QUESTION

At what depth do the two arsenic atoms from an As₂⁺ ion lose their spatial correlation in germanium?

I am modelling an As₂⁺ implant into amorphous germanium. The molecule breaks up at the surface, and both atoms enter parallel to the beam, a lateral distance r₀ apart ("lateral" means perpendicular to the beam). After that they exert no force on each other, and each is deflected by many independent small-angle collisions with random azimuth.

The scattering strength k is the mean-square space angle gained per unit path, so that ⟨θ²⟩ = kz at depth z, where θ is the full angle between an atom's direction and the beam. I take k as constant over the depths concerned and call the correlation lost when the root-mean-square lateral separation reaches a chosen radius Rc > r₀.

My model values are all assumed: r₀ = 0.2 nm, Rc = 1 nm and k = 0.004 rad²/nm. What is the depth, and where does a factor of two tend to slip in?

ANSWER

The depth is z = [3(Rc² − r₀²)/(2k)]^(1/3), which is 7.11 nm for your values. The factor of two slips in when k is used as the variance of a projected angle. Here is a solution with that mistake, followed by its repair.

A WRONG ATTEMPT (do not use its result)

Take the beam along z and follow one atom in the xz plane. Its projected angle θx is a sum of independent deflections, with variance per unit path

(W1)  d⟨θx²⟩/ds = k.

A deflection dθx at depth s shifts the atom by (z − s) dθx at depth z. Adding the variances gives

(W2)  ⟨x²⟩ = k ∫₀ᶻ (z − s)² ds = kz³/3.

The yz plane contributes the same amount, so one atom has ⟨x² + y²⟩ = 2kz³/3. Two independent atoms double this:

(W3)  ⟨R²⟩ = r₀² + 4kz³/3.

Setting ⟨R²⟩ = Rc² gives

(W4)  z = [3(Rc² − r₀²)/(4k)]^(1/3) = 5.65 nm.  ← wrong

THE SYMPTOM

Work out the space angle that the attempt implies. For small angles θ² = θx² + θy², and (W1) applied to both planes gives ⟨θ²⟩ = 2kz. The question defines k by ⟨θ²⟩ = kz.

At the depth in (W4) the attempt therefore has a mean-square space angle of 0.0452 rad², while the stated k allows 0.0226 rad². The attempt scatters each atom twice as strongly as the data say.

THE FAULTY LINE

It is (W1). The integral in (W2), the sum over two planes and the doubling for two atoms are all sound steps; they carry the wrong input forward.

Consider one collision with small deflection θ and azimuth φ. Its projections are θx = θ cos φ and θy = θ sin φ. Averaged over a uniform azimuth, cos²φ gives 1/2, so each plane receives half of the mean-square space angle:

(1)  d⟨θx²⟩/ds = d⟨θy²⟩/ds = k/2.

THE MENDED DERIVATION

Step 1: one atom, one plane. The deflections are independent with zero mean, so their cross terms average to zero and

(2)  ⟨x²⟩ = (k/2) ∫₀ᶻ (z − s)² ds = kz³/6.

Step 2: one atom, both planes. With ρ = (x, y) as the lateral displacement,

(3)  ⟨ρ²⟩ = kz³/6 + kz³/6 = kz³/3.

Step 3: two atoms. Their lateral separation is the vector R = r₀ + ρ₁ − ρ₂. Since ρ₁ and ρ₂ are independent and have zero mean, the cross terms r₀·ρ₁, r₀·ρ₂ and ρ₁·ρ₂ average to zero. What remains is

(4)  ⟨R²⟩ = r₀² + 2kz³/3.

The 2 in (4) counts the atoms. The two planes are already included in (3).

Step 4: the depth. Setting ⟨R²⟩ = Rc² and solving for z gives

(5)  z = [3(Rc² − r₀²)/(2k)]^(1/3) = 7.11 nm.

As a check on the small-angle premise, the root-mean-square space angle at this depth is √(kz) = 0.169 rad. Its tangent exceeds the angle itself by 0.96 %.

SIZE OF THE ERROR

Dividing (W4) by (5) cancels r₀, Rc and k:

z(wrong)/z(right) = 2^(−1/3) = 0.794.

The wrong depth is too shallow by 20.6 %, whatever the three parameters are. For your model of As₂⁺ in germanium that is 1.47 nm.

The error also shows in the separation. At the wrong depth, (4) gives

⟨R²⟩ = r₀² + (Rc² − r₀²)/2 = (Rc² + r₀²)/2,

so the root-mean-square separation there is 0.721 nm instead of the required 1 nm. The mean-square separation has made half of its required growth.

The root-mean-square lateral separation √⟨R²⟩ is plotted against the depth z, once from (4) and once from the wrong (W3), with r₀ = 0.2 nm and k = 0.004 rad²/nm held fixed. Both curves start at r₀, but the wrong one rises faster and meets Rc = 1 nm at 5.65 nm, whereas the right one gets there at 7.11 nm.

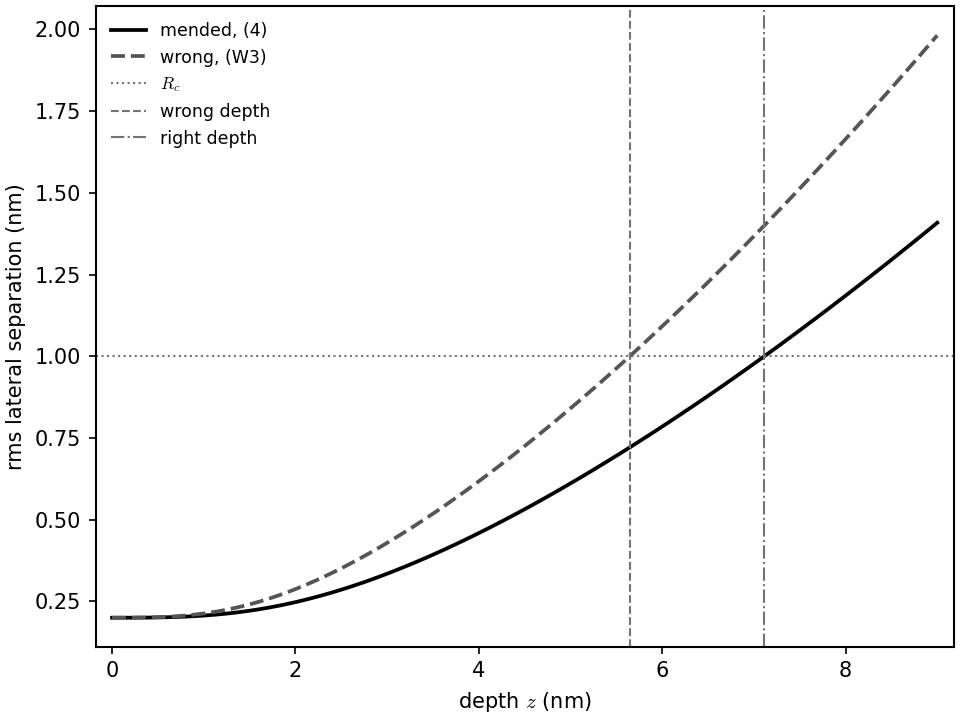

If your scattering data come as a projected-angle variance per unit path, call it kp, then k = 2kp by (1). Equation (5) becomes z = [3(Rc² − r₀²)/(4kp)]^(1/3). This has the form of (W4), and it is right for kp because the symbol now means the angle in one plane.